# Thinning a glass interposer: a wrong answer from a fixed base coefficient

The attempt worked on this page is **wrong**. It gives the layers under a glass interposer one heat transfer coefficient for all spatial harmonics, and so predicts that thinning raises a temperature ripple which in the same model falls.

## Model and conventions

The stack is laterally infinite. All its parameters are assumed round values, so the results belong to the model.

| Layer, from the top | Assumed parameters |
|---|---|
| Glass, thickness $t$ | conductivity $k$ = 1 W/(m K) |
| Bond, without lateral conduction | resistance per area $R_b$ = 10 mm² K/W |
| Metal plate | conductivity $k_p$ = 400 W/(m K), thickness $d$ = 1 mm |
| Liquid at uniform temperature | coefficient $h_c$ = 10000 W/(m² K) |

Conduction is steady, the conductivities are constant and isotropic, and no heat is generated inside the layers. Temperatures are measured from that of the liquid. Depth $z$ and heat flux count positive downward. The flux entering the glass at $z=0$ is $q_0+q_1\cos sx$, with $q_0$ = 10 W/cm², $q_1$ = 10 W/cm² and wavelength $\lambda=2\pi/s$ = 400 µm. The question is what happens when the glass is thinned from 100 µm to 30 µm.

The problem is linear, so each harmonic can be solved separately. Thinning "cools" a harmonic if it lowers the amplitude of that harmonic in the surface temperature, and "heats" it if it raises that amplitude.

### One layer on a given base

For a temperature $\theta(z)\cos sx$, Laplace's equation gives $\theta''=s^2\theta$. Let the base impose $\theta(t)=Zq_b$, where $q_b=-k\theta'(t)$ is the flux amplitude leaving the layer and the base response $Z>0$ does not depend on $t$. Then

$$\theta(z)=q_b\left[Z\cosh s(t-z)+\frac{\sinh s(t-z)}{ks}\right],\qquad q_1=q_b\,(\cosh st+ksZ\sinh st). \tag{1}$$

The surface response $G=\theta(0)/q_1$ and its derivative with thickness are

$$G=\frac{Z+\tanh(st)/(ks)}{1+ksZ\tanh st}, \tag{2}$$

$$\frac{\partial G}{\partial t}=\frac{1-(ksZ)^2}{k\,(\cosh st+ksZ\sinh st)^2}. \tag{3}$$

For $s\to0$, equation (2) reduces to the series sum $Z+t/k$. Equations (1) to (3) are correct and serve both the attempt and its repair.

## The attempt (wrong)

**Line 1.** Under a uniform load, bond, plate and liquid are resistances in series:

$$\frac1h=R_b+\frac{d}{k_p}+\frac1{h_c}.$$

This gives $h$ = 8889 W/(m² K).

**Line 2.** The underside of the glass therefore obeys $q_b=h\,\theta(t)$, and $Z=1/h$ for every harmonic.

**Line 3.** By (3), thinning cools harmonics with $s<s_w=h/k$ and heats those with $s>s_w$. The crossover wavelength is $2\pi/s_w$ = 707 µm.

**Line 4.** Our load has $ks/h$ = 1.77, which exceeds 1. By (2), thinning raises the surface ripple $q_1G$ from 6.52 K to 7.91 K.

**Wrong answer:** thinning heats this harmonic by 21%.

## The symptom

The attempt implies a ripple on the plate that the plate cannot sustain. For the thinned glass, equation (1) with $Z=1/h$ gives $q_b$ = 5.06 W/cm². Subtracting the drop across the bond leaves a temperature amplitude $(1/h-R_b)\,q_b$ = 5.18 K on top of the plate.

The plate is itself a layer on a base, so (2) applies to it with $k_p$, $d$ and $1/h_c$ in place of $k$, $t$ and $Z$. Its response is

$$P(s)=\frac{1/h_c+\tau/(k_ps)}{1+u\tau}=\frac{1}{k_ps}\,\frac{u+\tau}{1+u\tau},\qquad \tau=\tanh sd,\quad u=\frac{k_ps}{h_c}. \tag{4}$$

The last fraction exceeds $\tau$ by $u(1-\tau^2)/(1+u\tau)$ and falls short of $1/\tau$ by $(1-\tau^2)/[\tau(1+u\tau)]$. Both differences are positive, so for any $h_c>0$

$$\frac{\tau}{k_ps}<P(s)<\frac{1}{\tau k_ps}. \tag{5}$$

With the attempt's own flux, the ripple on the plate can thus be at most 8.05 mK, however weak the liquid cooling. The attempt needs 640 times that much, so its solution for the glass cannot be joined to a solution for the plate.

## The faulty line

The fault is in **line 2**. Line 1 gives the ratio of temperature to flux at $s=0$, and line 2 uses it at every $s$. For $s>0$ heat also flows sideways in the plate, from the crests of the ripple to the troughs, without passing into the liquid. Line 2 nevertheless charges the ripple with the full resistance $d/k_p+1/h_c$.

Line 3 is valid for a base that obeys the local law $q_b=h\,\theta(t)$ with a fixed $h$. Such a base has $G=1/h$ at $s=h/k$ for every thickness, by (2). A bond on a conducting plate is not such a base.

## The mended derivation

Flux is continuous through the bond, and the temperature drops across it by $R_bq_b$. The glass therefore sees

$$Z(s)=R_b+P(s). \tag{6}$$

This does not depend on $t$, so (3) still holds. With $h_{\rm eff}(s)=1/Z(s)$ the criterion becomes

$$\boxed{\ \text{thinning cools if } ks<h_{\rm eff}(s)\ \text{ and heats if } ks>h_{\rm eff}(s).\ } \tag{7}$$

At a crossover $s_*$, where $ks_*Z(s_*)=1$, equation (2) gives $G=Z(s_*)=1/(ks_*)$ for every thickness.

Two steps locate the crossover.

**Small wavenumbers.** For $s>0$ we have $\tau<sd$ and $1+u\tau>1$, so the first form of (4) gives $P<1/h_c+d/k_p$. Hence $Z(s)<1/h$, and every harmonic with $s\le s_w$ has $ksZ<1$ and is cooled.

**Larger wavenumbers.** For $s\ge s_w$ we have $\tau\ge\tau_w=\tanh s_wd$, and (5) gives

$$ksR_b+\frac{k}{k_p}\,\tau_w<ksZ(s)<ksR_b+\frac{k}{k_p\tau_w}.$$

Define

$$s_-=\frac{1-k/(k_p\tau_w)}{kR_b},\qquad s_+=\frac{1-k\tau_w/k_p}{kR_b}.$$

In our model $s_->s_w$, so thinning cools all harmonics below $s_-$ and heats all those above $s_+$. Any crossover lies between the two, as does the value obtained by putting $\tau_w=1$:

$$s_*\simeq\frac{1-k/k_p}{kR_b}. \tag{8}$$

Here $s_wd$ = 8.89, and the relative width $(s_+-s_-)/s_*$ of the bracket is 1.9 × 10⁻¹⁰. To that accuracy the crossover is set by the bond and the two conductivities, and $h_c$, the largest contribution to $1/h$ in line 1, drops out.

The product $ksZ$, which does not depend on the glass thickness, is plotted against wavelength for both treatments with the assumed stack; thinning heats a harmonic where its curve lies above 1. The curves merge at long wavelengths, but at shorter ones lateral conduction in the plate lowers the mended curve, which crosses 1 at 63.0 µm instead of the attempt's 707 µm. Our load, at 400 µm, lies between the two crossings.

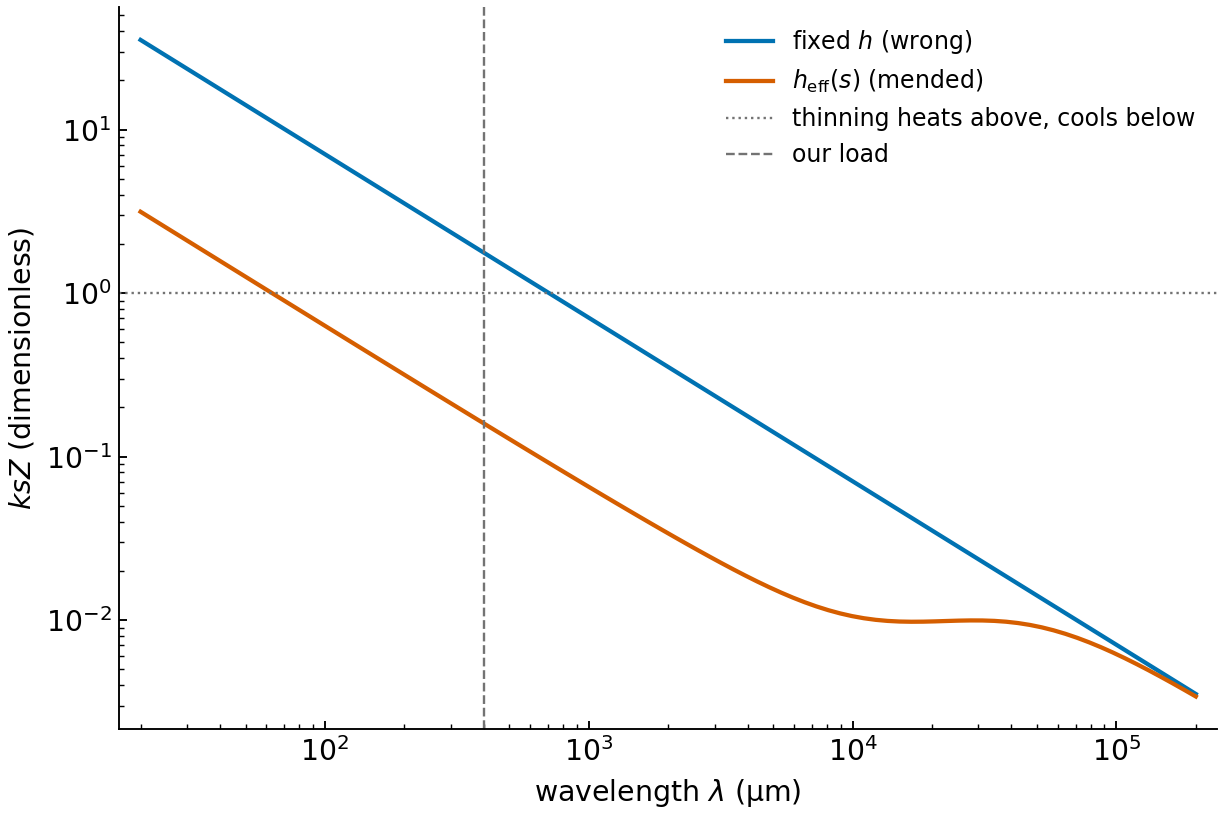

For our load, (6) gives $h_{\rm eff}$ = 9.84 × 10⁴ W/(m² K) and $ksZ$ = 0.160. This is below 1, so **thinning cools the harmonic**, by 40%.

## Size of the error

The mean surface rise is $q_0(t/k+1/h)$ in both treatments, because $Z(s)\to1/h$ as $s\to0$. It falls from 21.25 K to 14.25 K on thinning, and a check with a uniform load cannot reveal the slip. The peak rise is the mean plus the ripple amplitude $q_1G$.

| Quantity | Fixed $h$ (wrong) | $h_{\rm eff}(s)$ (mended) |
|---|---|---|
| Base response $Z$ at our wavelength, mm² K/W | 112.5 | 10.2 |
| Crossover wavelength, µm | 707 | 63.0 |
| Response $G$ at the crossover, mm² K/W | 112.5 | 10.0 |
| Ripple with 100 µm of glass, K | 6.52 | 5.98 |
| Ripple with 30 µm of glass, K | 7.91 | 3.56 |
| Peak rise with 100 µm of glass, K | 27.77 | 27.23 |
| Peak rise with 30 µm of glass, K | 22.16 | 17.81 |

The attempt puts the crossover wavenumber too low by a factor of 11.2. It gets the sign of the thinning effect wrong for all wavelengths between 63.0 µm and 707 µm.

It also overstates the amplitude of every harmonic with $s>0$, since $Z(s)<1/h$ and (2) gives

$$\frac{\partial G}{\partial Z}=\frac{1}{(\cosh st+ksZ\sinh st)^2}>0.$$

At our wavelength the ripple is too large by a factor of 1.09 before thinning and 2.22 after it. The peak temperature falls in both treatments, but the attempt credits thinning with 5.61 K where the model gives 9.42 K.